# Die area that maximises revenue per wafer

## 1. Model, conventions, result

**Wafer.** A wafer of diameter $d$ has area $S=\pi d^2/4$. Edge loss and scribe lines are left out, and the die count is treated as a continuous number:

$$N(A)=\frac{S}{A},\qquad A>0,$$

where $A$ is the area of one die.

**Value.** A good die of area $A$ sells for

$$V(A)=V_0\left(\frac{A}{A_0}\right)^{b},\qquad b>1 .$$

$V_0$ is the value of a good die of reference area $A_0$. A bad die has no value. Every good die is sold.

**Yield.** The probability that a die is good is

$$Y(A)=\left(1+\frac{AD}{a}\right)^{-a},\qquad D>0,\; a>0 .$$

$D$ is the mean density of killing defects, in defects per unit area. The clustering parameter $a$ is dimensionless. Both are independent of $A$.

**Revenue.** By linearity of expectation the expected number of good dies is $NY$, whether or not the dies fail independently. The expected revenue per wafer is therefore

$$R(A)=N\,Y\,V=\frac{S V_0}{A_0}\left(\frac{A}{A_0}\right)^{b-1}\left(1+\frac{AD}{a}\right)^{-a}.$$

The exponent is $b-1$ because one power of $A$ is spent on the die count. Write $k=b-1$.

**Result.** For $0<k<a$ the revenue has one maximum, at

$$\boxed{A^*=\frac{b-1}{D\left[1-(b-1)/a\right]}}$$

For $k\ge a$ the revenue rises with $A$ without reaching a maximum.

## 2. First derivation: balance of elasticities

**Step 1. Logarithmic slope.** Since $R>0$, $R$ and $\ln R$ peak at the same area. Up to a constant,

$$\ln R=k\ln A-a\ln\!\left(1+\frac{AD}{a}\right).$$

Differentiate and multiply by $A$:

$$\frac{d\ln R}{d\ln A}=k-m(A),\qquad m(A)=\frac{AD}{1+AD/a}.$$

The first term is the relative gain in value per unit of wafer area. The second is the relative loss of yield. Both are taken per relative change of die area.

**Step 2. Shape of the loss term.** Its derivative is

$$\frac{dm}{dA}=\frac{D}{(1+AD/a)^2}>0 .$$

So $m$ rises strictly. Its limits are

$$m\to0\quad(A\to0),\qquad m\to a\quad(A\to\infty).$$

Hence $m$ takes each value between 0 and $a$ once, and it takes no other value.

**Step 3. Existence.** Three cases follow.

- $0<k<a$: the equation $m(A)=k$ has one root $A^*$. Below it $k-m>0$ and $R$ rises. Above it $k-m<0$ and $R$ falls. The root is the global maximum.
- $k\ge a$: $k-m>0$ at every finite $A$. $R$ rises throughout, and no maximum exists.
- $k\le0$: $k-m<0$ at every $A>0$. $R$ falls throughout, and no positive area is optimal. This is why the model needs $b>1$.

**Step 4. Root.** Clear the denominator in $m(A^*)=k$:

$$A^*D=k\left(1+\frac{A^*D}{a}\right).$$

Collect the terms in $A^*$:

$$A^*D\left(1-\frac{k}{a}\right)=k .$$

Division by $D(1-k/a)$, which is positive for $k<a$, gives the boxed formula. ∎

## 3. Second derivation: an inequality between means

This route uses no derivative.

**Step 1. Scaled area.** Set $x=AD/a$. Then

$$R=C\,x^{k}(1+x)^{-a},\qquad C=\frac{SV_0}{A_0}\left(\frac{a}{DA_0}\right)^{k}.$$

$C$ does not depend on $A$.

**Step 2. Map to a finite interval.** Set

$$y=\frac{x}{1+x},\qquad x=\frac{y}{1-y},\qquad 1+x=\frac{1}{1-y}.$$

The map is strictly increasing and takes $0<x<\infty$ one to one onto $0<y<1$. Substitution gives

$$R=C\,y^{k}(1-y)^{-k}(1-y)^{a}=C\,y^{k}(1-y)^{a-k}.$$

**Step 3. Bound for $0<k<a$.** Let $p=k/a$, so that $0<p<1$. For positive $u,v$ the weighted inequality between arithmetic and geometric means reads

$$u^{p}v^{1-p}\le pu+(1-p)v,$$

with equality if and only if $u=v$. Choose

$$u=\frac{y}{p},\qquad v=\frac{1-y}{1-p}.$$

The right side becomes $y+(1-y)=1$. Therefore

$$\left(\frac{y}{p}\right)^{p}\left(\frac{1-y}{1-p}\right)^{1-p}\le1 .$$

Raise both sides to the positive power $a$, and use $ap=k$ and $a(1-p)=a-k$:

$$y^{k}(1-y)^{a-k}\le p^{k}(1-p)^{a-k}.$$

The right side is free of $y$, so $R$ has the upper bound

$$R_{\max}=C\,p^{k}(1-p)^{a-k}.$$

**Step 4. Where the bound is reached.** Equality requires $u=v$:

$$y(1-p)=p(1-y)\quad\Longrightarrow\quad y^*=p .$$

Transform back:

$$x^*=\frac{p}{1-p}=\frac{k}{a-k},\qquad A^*=\frac{a x^*}{D}=\frac{ak}{D(a-k)}=\frac{k}{D(1-k/a)} .$$

This is the boxed formula. The bound holds at every $y$ and is reached at one $y$, so the maximum is global and unique.

**Step 5. Case $k\ge a$.** Now

$$R=C\,\frac{y^{k}}{(1-y)^{k-a}} .$$

The numerator rises strictly with $y$. The denominator is constant for $k=a$ and falls for $k>a$. So $R$ rises strictly on the open interval, and it has no maximum there. As $y\to1$, $R$ tends to $C$ for $k=a$ and grows without bound for $k>a$. ∎

## 4. What each route assumes

**Shared premises.**

- The die count is $S/A$, with no edge loss and no rounding to whole dies.
- The value law is a power of $A$ with a constant exponent.
- $D$ and $a$ do not change with $A$.
- Every positive area is allowed.

**First route.** It needs a differentiable $\ln R$. Uniqueness rests on the strict rise of $m(A)$. For another differentiable value law or yield law, the stationary condition is

$$\frac{d\ln V}{d\ln A}-1=-\frac{d\ln Y}{d\ln A}.$$

If the left side minus the right side falls strictly and changes sign, the stationary point is again the unique maximum.

**Second route.** It needs no differentiability argument. It needs the two factors to be powers of $y$ and $1-y$, which follows from the power-law value together with the stated yield law. The weights $p$ and $1-p$ must be positive, which is the condition $0<k<a$. The remaining case is settled by monotonicity.

**Not needed by either route.** Both take the yield formula as a premise. Neither uses a statistical origin for it.

## 5. Numbers for a large graphics processor

**Given.** The silicon wafer has a diameter of 300 mm. The defect density is 0.1 cm$^{-2}$, and $a=$ 3.

**Assumed.** The value exponent is $b=$ 1.5, a parameter of the model. All optimum areas and revenues below rest on it.

**Existence.** $k=$ 0.500, which is smaller than $a$. A finite optimum exists.

**Optimum.**

- Die area: $A^*=$ 600 mm$^2$.
- Mean defect count per die: $A^*D=$ 0.600.
- Yield: 57.9 %.
- Wafer area: 707 cm$^2$.
- Dies per wafer: 118, of which 68.2 are good on average.

**Comparison of areas.** Let $z=A/A^*$. From $x=zx^*$ and $1+x^*=1/(1-p)$,

$$\frac{R(A)}{R_{\max}}=z^{k}\left(\frac{1+x^*}{1+zx^*}\right)^{a}=\frac{z^{k}}{(1-p+pz)^{a}} .$$

The value scale $V_0$ cancels. In the table, value per good die and revenue per wafer are divided by their values at $A^*$.

| Area (mm²) | Yield (%) | Good dies | Value per good die | Revenue per wafer |
|---|---|---|---|---|
| 100 | 90.6 | 641 | 0.0680 | 0.639 |
| 200 | 82.4 | 291 | 0.192 | 0.822 |
| 400 | 68.7 | 121 | 0.544 | 0.969 |
| 600 | 57.9 | 68.2 | 1 | 1 |
| 800 | 49.2 | 43.5 | 1.54 | 0.982 |

The last column is the product of the value column and the good-die count, divided by the good-die count at $A^*$.

Revenue per wafer, divided by its maximum for the same $b$, is plotted against die area for $b=$ 1.25, 1.5 and 1.75, with $D=$ 0.1 cm$^{-2}$ and $a=$ 3 held fixed. Each curve rises steeply at small area and falls more gently beyond its maximum. A larger value exponent moves the maximum to a larger die.

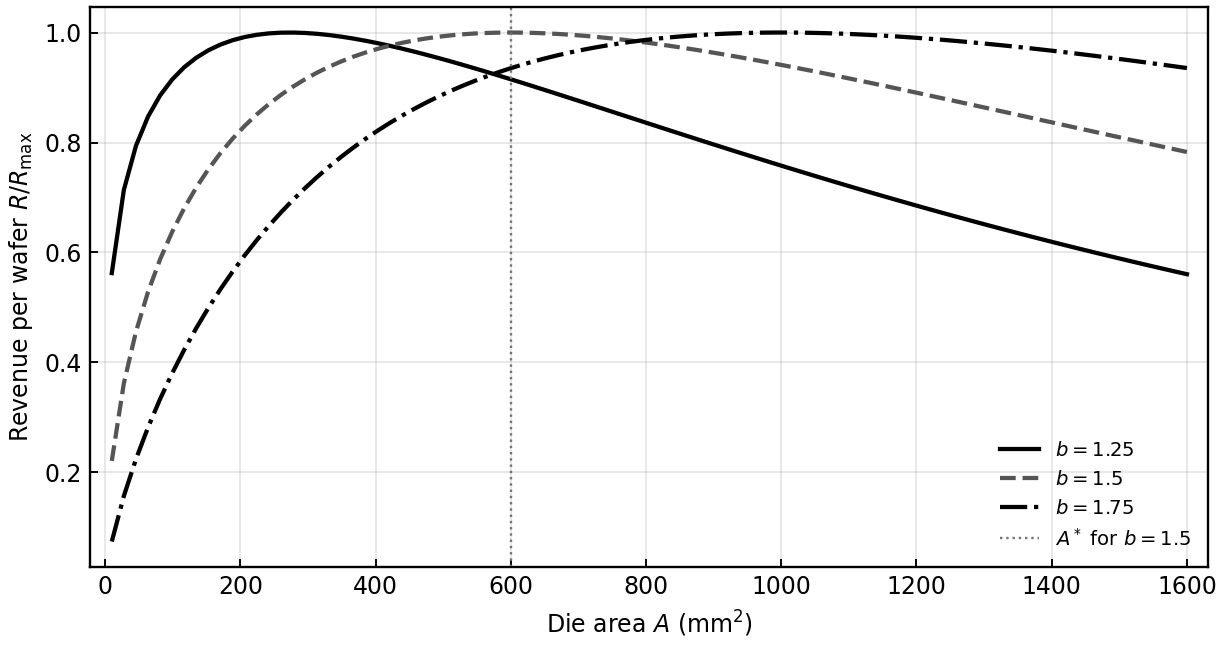

## 6. Consequences

**Yield at the optimum.** Insert $1+x^*=1/(1-p)$ in the yield law:

$$Y(A^*)=\left(1-\frac{k}{a}\right)^{a}.$$

$D$ has dropped out. With $b$ and $a$ fixed, a cleaner process leads to a larger optimal die at the same yield.

**Scaling with defect density.** $A^*\propto1/D$. In $R_{\max}$ the factor $C$ carries $D^{-k}$, and $p$ is free of $D$. Hence $R_{\max}\propto D^{-k}$.

**Limit of no clustering.** For $a\to\infty$ at fixed $k$,

$$Y(A)\to e^{-AD},\qquad A^*\to\frac{k}{D},\qquad Y(A^*)\to e^{-k}.$$

At finite $a>k$ the optimum is larger by the factor $1/(1-k/a)$. For the present parameters the unclustered area is 500 mm$^2$.

**Sensitivity.** Take logarithms of $A^*=ak/[D(a-k)]$ and differentiate:

$$\frac{\partial\ln A^*}{\partial\ln D}=-1,\qquad \frac{\partial\ln A^*}{\partial\ln a}=-\frac{k}{a-k},\qquad \frac{\partial\ln A^*}{\partial\ln k}=\frac{a}{a-k}.$$

The last two are −0.200 and 1.20 here. To first order, a relative error in $k$ thus moves the optimum more than an equal relative error in $D$, and an equal one in $a$ moves it less.

**Width of the maximum.** With $w=\ln(A/A^*)$,

$$\ln\frac{R}{R_{\max}}=kw-a\ln(1-p+pe^{w})=-\frac{k}{2}\left(1-\frac{k}{a}\right)w^2+O(w^3).$$

The linear term vanishes because $ap=k$. Solving the full ratio for a revenue loss of 1 % gives areas of 479 mm$^2$ and 744 mm$^2$. Between them the loss is smaller, because $R$ rises up to $A^*$ and falls beyond it.

**Upper limit on die area.** Let the exposure field allow at most $A_{\max}$. If $A^*\le A_{\max}$, the optimum is unchanged. If $A^*>A_{\max}$ or $k\ge a$, revenue rises over the whole allowed range, and the best area is $A_{\max}$. The change occurs at

$$b_{\max}=1+\frac{A_{\max}D}{1+A_{\max}D/a}.$$

For an assumed limit of 850 mm$^2$ this is 1.66. The assumed $b$ lies below it.

**Wafer cost.** Let the cost per wafer be independent of $A$, with no further cost per die. Profit per wafer then differs from $R$ by a constant and peaks at the same $A^*$.

**Meaning of the balance.** Suppose the local defect density $\lambda$ is uniform over a die and varies between dies with a gamma distribution of mean $D$ and shape $a$. For given $\lambda$ let the defect count be Poisson distributed. Averaging the probability of no defect gives the yield law:

$$Y(A)=\left\langle e^{-A\lambda}\right\rangle=\left(1+\frac{AD}{a}\right)^{-a}.$$

Differentiation under the average gives

$$-\frac{1}{Y}\frac{dY}{dA}=\frac{\langle\lambda e^{-A\lambda}\rangle}{\langle e^{-A\lambda}\rangle}=\frac{D}{1+AD/a}.$$

The middle expression is the mean of $\lambda$ over good dies. Since their weight $e^{-A\lambda}$ favours low $\lambda$, this mean is below $D$. It falls as $1/A$ for large $A$, so its product with $A$ saturates at $a$. That product is $m(A)$, and its ceiling is the origin of the condition $b-1<a$.

## 7. Problems with solutions

**Problem 1.** The defect density is halved. Compare the revenue gain with the old die area and with the new optimal area.

*Solution.* With the old area, the die count and the value stay the same. The gain is the yield ratio

$$G_1=\left(\frac{1+x^*}{1+x^*/2}\right)^{a},$$

which is 1.30. With the new optimum, the area doubles to 1200 mm$^2$. From $R_{\max}\propto D^{-k}$ the gain is $G_2=2^{k}$, which is 1.41. The second gain is larger. It presumes that a die of the new area can be exposed; under the assumed field limit of section 6 it cannot.

**Problem 2.** A planner uses the unclustered optimum $A=k/D$, although the yield follows the clustered law with finite $a>k$. What fraction of the maximum revenue results?

*Solution.* Here $z=(k/D)/A^*=1-p$. The denominator of the revenue ratio contains

$$1-p+p(1-p)=(1-p)(1+p).$$

Therefore

$$\frac{R}{R_{\max}}=\frac{(1-p)^{k-a}}{(1+p)^{a}} .$$

For the parameters of section 5 this is 99.3 %.

**Problem 3.** Set $a=1$. Find the optimum for $b=3/2$ and for $b=2$.

*Solution.* For $b=3/2$, $k=1/2<a$. The formula gives

$$A^*=\frac{1/2}{D(1-1/2)}=\frac1D,\qquad Y(A^*)=\frac12 .$$

At the given defect density $A^*=$ 10 cm$^2$. For $b=2$, $k=1=a$, and

$$R\propto\frac{A}{1+AD}.$$

This rises towards $1/D$ and does not reach it at any finite area. No optimum exists.

**Problem 4.** Let the value law be damped at large area, $V\propto A^{b}e^{-A/A_c}$ with $A_c>0$. Show that a finite optimum exists for every $b>1$, and find it.

*Solution.* The stationary condition of the first route becomes

$$k=\frac{A}{A_c}+m(A).$$

The right side rises strictly from 0 without bound. It equals any $k>0$ once, and the slope of $\ln R$ changes there from positive to negative. The condition $k<a$ is no longer needed.

With $s=AD$ and $q=1/(DA_c)$, multiply by $1+s/a$:

$$\frac{q}{a}s^2+\left(1+q-\frac{k}{a}\right)s-k=0 .$$

The product of the roots is negative, so one root is positive:

$$s^*=\frac{a}{2q}\left[-\beta+\sqrt{\beta^2+\frac{4qk}{a}}\right],\qquad \beta=1+q-\frac{k}{a}.$$

For an assumed $A_c=$ 3000 mm$^2$ and the other parameters of section 5, the optimum is $s^*/D=$ 412 mm$^2$. The damping lowers the optimal area.